# Choosing the first gate voltage for a threshold measurement

In saturation, a transistor's current is modelled as $I=Au^m$, where the overdrive $u=V_G-V_T$ is the gate voltage above threshold. We calculated the smallest statistical error $\sigma_{V_T}$ that an unbiased fit can reach when $A$, $V_T$ and $m$ are all unknown. The aim is to choose a first overdrive $u_1$ that keeps this error at or below 0.1 V.

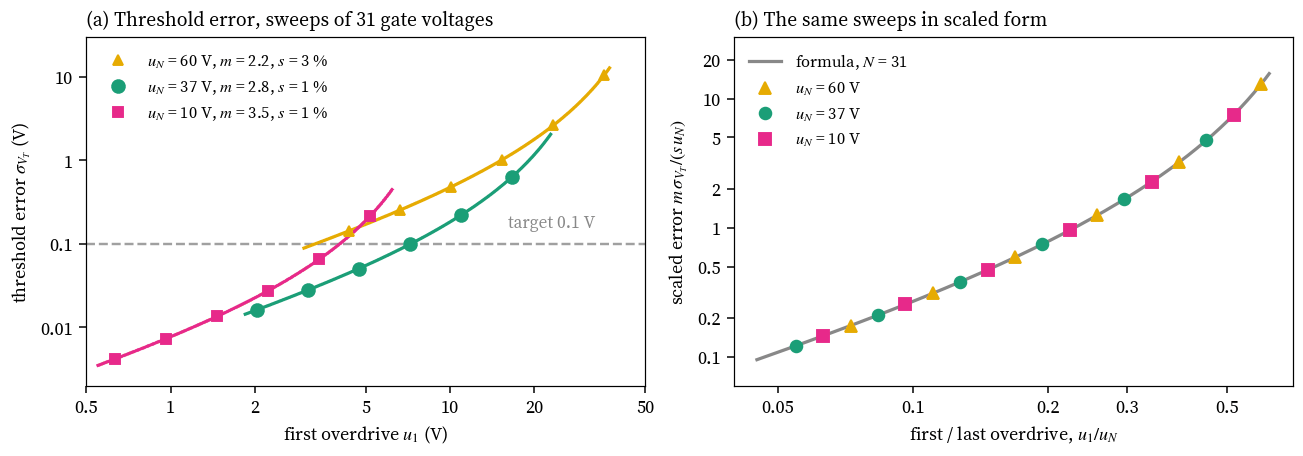

**Figure 1. Threshold error and sweep range.** Calculated small-error limits for 31 evenly spaced gate voltages with independent Gaussian relative current noise $s$. (a) Three sweeps with different last overdrives $u_N$; the dashed line marks the target. (b) The same errors, multiplied by $m/(s\,u_N)$, against $u_1/u_N$. Symbols mark selected points on the calculated curves.

The highest permissible start for each sweep in Fig. 1a is where its curve meets the dashed line. The yellow sweep reaches the highest overdrive, yet it must start lowest of the three. Every curve rises because a wrong threshold bends the straight line of $\ln I$ against $\ln u$, whereas a wrong exponent only tilts it. The later the start, the slighter the bend, and the harder it is to tell the two apart.

Noise offers another choice. Suppose the 60 V device follows the power law only above $u\approx7$ V, so that the yellow crossing is out of reach. Reducing $s$ from 3% to 1% changes the scaled target to

$$\frac{m\sigma_{V_T}}{s\,u_N}=\frac{2.2\times0.1}{0.01\times60}=0.37.$$

Reading across from this height to the grey curve in Fig. 1b, then down, gives the permitted ratio $u_1/u_N$. Multiplied by 60 V, it allows a start near 7 V, more than twice the overdrive at the yellow crossing. Averaging nine sweeps would provide the threefold noise reduction, if their noise is independent and the threshold does not drift. For this device, we would therefore choose averaging over a lower start.